# Gas spring and damping of a compressible squeeze film

**Student:** I would finish this in one line. Gas trapped under a plate at constant temperature obeys $pH=\text{constant}$. If the gap grows from $h$ to $h+\xi$, the pressure changes by $-p_a\xi/h$ to first order. So the film is a spring of stiffness $p_aA/h$. Where would damping come from?

**Lecturer:** From gas crossing the open edges. Your line assumes a sealed film. Let us replace that assumption by these premises:

1. The plates are rigid and parallel. The lower one is fixed, and the upper one moves normal to itself.
2. The plate is a strip of width $W$ and area $A$, long enough that pressure depends on the coordinate $y$ across the width and on time, but not on the long coordinate.
3. The film is thin and slow: gas inertia is dropped, pressure is uniform across the gap, and shear across the gap is the retained viscous stress.
4. The gas is ideal and isothermal, with constant viscosity $\mu$ and no slip at the plates.
5. The pressure is ambient, $p_a$, at $y=\pm W/2$ and on the outer face of the moving plate.
6. The gap is $H(t)=h+\xi(t)$, with $\xi=\mathrm{Re}(x\,e^{i\omega t})$ and $|x|\ll h$. We keep first order in $x$.

Positive $x$ opens the gap. The force amplitude $F$ is positive when the film pushes the moving plate toward a larger gap.

**Student:** Then start with the flow. Which velocity profile do you get?

**Lecturer:** With $z$ measured across the gap, premise 3 gives

$$\mu\frac{\partial^2u}{\partial z^2}=\frac{\partial p}{\partial y},\qquad u(0)=u(H)=0.$$

The right side does not depend on $z$, so two integrations and the wall conditions give

$$u=-\frac{1}{2\mu}\frac{\partial p}{\partial y}\,z(H-z).$$

The volume flux per unit strip length is therefore

$$Q=\int_0^H u\,dz=-\frac{H^3}{12\mu}\frac{\partial p}{\partial y}.$$

**Student:** For a liquid I would now balance volume. Why not here?

**Lecturer:** Because the density changes. Mass is conserved:

$$\frac{\partial(\rho H)}{\partial t}=-\frac{\partial(\rho Q)}{\partial y}.$$

At constant temperature $\rho$ is proportional to $p$, and the constant of proportionality cancels:

$$\frac{\partial(pH)}{\partial t}=\frac{\partial}{\partial y}\left(\frac{pH^3}{12\mu}\frac{\partial p}{\partial y}\right).$$

**Student:** That is nonlinear. You cannot just insert $e^{i\omega t}$.

**Lecturer:** Linearise first. Put $p=p_a+\mathrm{Re}(P\,e^{i\omega t})$, where $P$ is of first order in $x$. On the left, the first-order part of $pH$ is $hP+p_ax$. On the right, $\partial p/\partial y$ is already of first order, so its prefactor takes the rest value $p_ah^3/(12\mu)$. Hence

$$i\omega(hP+p_ax)=\frac{p_ah^3}{12\mu}\frac{d^2P}{dy^2}.$$

Now set $\eta=y/W$ and multiply by $12\mu W^2/(p_ah^3)$:

$$\frac{d^2P}{d\eta^2}=is\left(P+\frac{p_ax}{h}\right),\qquad s=\frac{12\mu\omega W^2}{p_ah^2}.$$

The number $s$ is the squeeze number. The edge conditions are $P(\pm1/2)=0$.

**Student:** My sealed-film pressure, $P=-p_ax/h$, makes both sides vanish. So it does solve the equation.

**Lecturer:** It solves the differential equation but violates the edge conditions. Define the departure from your answer, $D=P+p_ax/h$. Then

$$D''=isD,\qquad D(\pm1/2)=\frac{p_ax}{h}.$$

With $q=\sqrt{is}/2$, the general solution is a combination of $\cosh(2q\eta)$ and $\sinh(2q\eta)$. Subtracting the two edge conditions makes the coefficient of the second function vanish, since $\sinh q\ne0$. The sum fixes the first coefficient, since $\cosh q\ne0$. Both inequalities hold because the zeros of these functions lie on the imaginary axis, whereas $q$ has a nonzero real part for $s>0$. Thus

$$P=-\frac{p_ax}{h}\left[1-\frac{\cosh(2q\eta)}{\cosh q}\right].$$

**Student:** You picked a square root of $is$. Would the other sign change the force?

**Lecturer:** No: $\cosh$ is even, so $P$ is unchanged. For the force, average over the width:

$$\int_{-1/2}^{1/2}\frac{\cosh(2q\eta)}{\cosh q}\,d\eta=\frac{\tanh q}{q}.$$

The constant ambient pressure cancels between the two faces of the plate, leaving

$$\boxed{F=-\frac{p_aAx}{h}\left[1-\frac{\tanh q}{q}\right]}$$

**Student:** That is one complex number. How do I read a spring and a damper from it?

**Lecturer:** A spring $k$ and a damper $c$ exert the force $-k\xi-c\dot\xi$. Its complex amplitude is $-(k+i\omega c)x$. Comparison gives

$$k+i\omega c=\frac{p_aA}{h}\left[1-\frac{\tanh q}{q}\right].$$

To separate the parts, set $\beta=\sqrt{s/2}$. Since $\sqrt i=(1+i)/\sqrt2$, we have $q=(1+i)\beta/2$, and

$$\tanh q=\frac{\sinh\beta+i\sin\beta}{\cosh\beta+\cos\beta},\qquad \frac1q=\frac{1-i}{\beta}.$$

Multiplying these and taking real and imaginary parts yields

$$k=\frac{p_aA}{h}\left[1-\frac{\sinh\beta+\sin\beta}{\beta(\cosh\beta+\cos\beta)}\right],$$

$$c=\frac{p_aA}{h\omega}\,\frac{\sinh\beta-\sin\beta}{\beta(\cosh\beta+\cos\beta)}.$$

**Student:** With sines in there, could either coefficient become negative at some frequency?

**Lecturer:** Check the signs for $\beta>0$. The denominator is positive because $\cosh\beta>1\ge-\cos\beta$. The difference $\sinh\beta-\sin\beta$ starts at zero and has the positive derivative $\cosh\beta-\cos\beta$, so $c>0$.

For $k$, bring the bracket to a common denominator. Its numerator is

$$N(\beta)=\beta(\cosh\beta+\cos\beta)-\sinh\beta-\sin\beta,$$

with

$$N(0)=0,\qquad N'(\beta)=\beta(\sinh\beta-\sin\beta)>0.$$

So $k>0$ as well. The in-phase force restores the gap, and the other part opposes the velocity.

**Student:** Does the spring also take energy from the plate?

**Lecturer:** Not over a cycle. The plate delivers the power $(k\xi+c\dot\xi)\dot\xi$ to the film. The average of $\xi\dot\xi$ over a period is zero, and that of $\dot\xi^2$ is $\omega^2|x|^2/2$. The mean dissipated power is

$$\overline{\mathcal P}=\tfrac12c\,\omega^2|x|^2.$$

**Student:** Then show me where my sealed film went.

**Lecturer:** Let $s\to\infty$. The real part of $q$ grows without bound, $\tanh q$ tends to 1 for the root with positive real part, and $\tanh(q)/q\to0$. This gives $k\to p_aA/h$, your spring, and $\omega c\to0$.

For $s\to0$, use $\tanh q=q-q^3/3+2q^5/15+\dots$ together with $q^2=is/4$:

$$1-\frac{\tanh q}{q}=\frac{is}{12}+\frac{s^2}{120}+O(s^3).$$

The leading coefficients are

$$c\to\frac{\mu AW^2}{h^3},\qquad k\to\frac{p_aA}{h}\frac{s^2}{120}=\frac{6\mu^2\omega^2AW^4}{5p_ah^5}.$$

The ambient pressure has dropped out of the leading damping coefficient. The damping force is of first order in $s$, the spring force of second order.

**Student:** So somewhere between the limits the two forces are equally large?

**Lecturer:** Yes. Setting $k=\omega c$ gives

$$\beta(\cosh\beta+\cos\beta)=2\sinh\beta.$$

A root between $\beta=1$ and $\beta=4$ is $\beta=2.25$, which corresponds to $s=2\beta^2=10.1$.

The plot below shows $k$ and $\omega c$, both divided by your sealed-film stiffness $p_aA/h$, against the squeeze number. To the left of the crossing the damping force is the larger one, and the spring force falls off more steeply towards small $s$. To the right the spring takes over and approaches the sealed-film value, while $\omega c$ declines after its maximum.

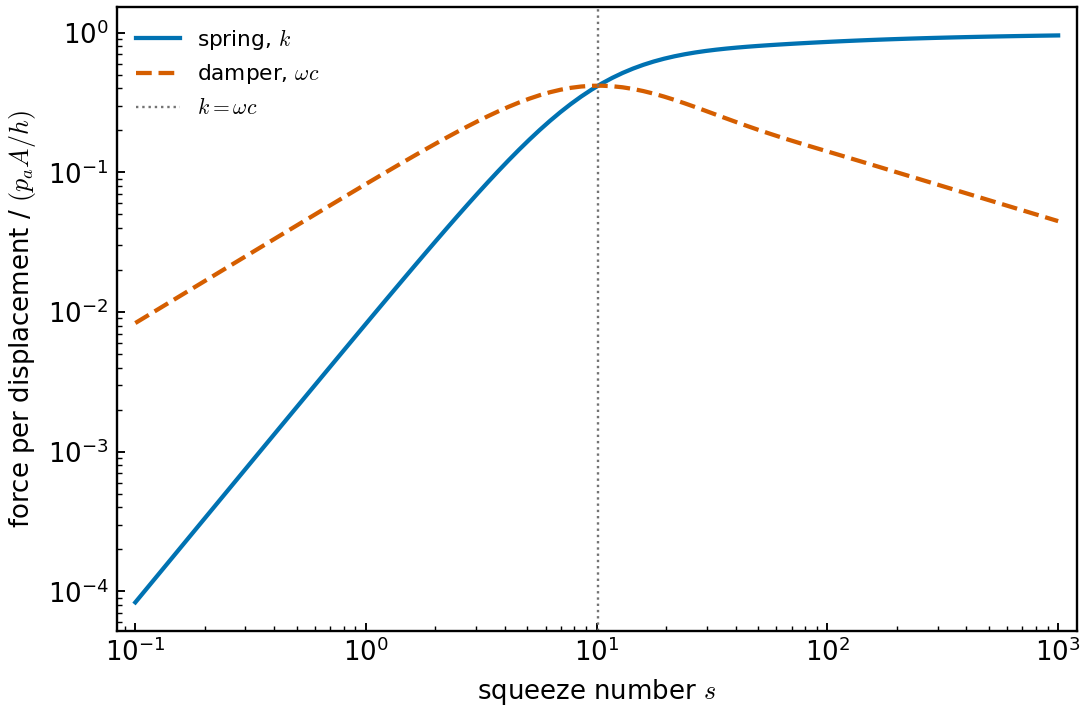

**Student:** Now put in an accelerometer plate.

**Lecturer:** Take a model silicon plate with $W=0.5$ mm, length 5 mm and gap $h=2000$ nm, driven at 1000 Hz. The air is at $p_a=1.00 \times 10^{5}$ Pa and is modelled as a gas of assumed viscosity $\mu=1.8 \times 10^{-5}$ Pa s. Silicon's elastic constants do not enter, because the plate is rigid by premise. The steps are:

- Area: $A=2.50$ mm².
- Squeeze number: $s=0.848$, hence $\beta=0.651$.
- Sealed-film stiffness: $p_aA/h=1.25 \times 10^{5}$ N/m.
- Gas spring: $k=744$ N/m.
- Damping coefficient: $c=1.40$ N s/m, hence $\omega c=8770$ N/m.

**Student:** So at this frequency the damper wins, and my spring was far too stiff?

**Lecturer:** For this model, yes. The gas spring is 0.60 percent of your sealed-film value, and $\omega c/k=11.8$. The low-frequency formula $\mu AW^2/h^3$ gives 1.41 N s/m, which exceeds the full $c$ by 0.73 percent. Since $s$ is proportional to frequency, the crossing found above lies at 1.19 × 10⁴ Hz for the same plate and gas.

For a displacement amplitude of 10 nm, $|x|/h=0.00500$. The force amplitude is $|x|\sqrt{k^2+\omega^2c^2}=8.80 \times 10^{-5}$ N, and the mean dissipated power is 2.76 × 10⁻⁹ W.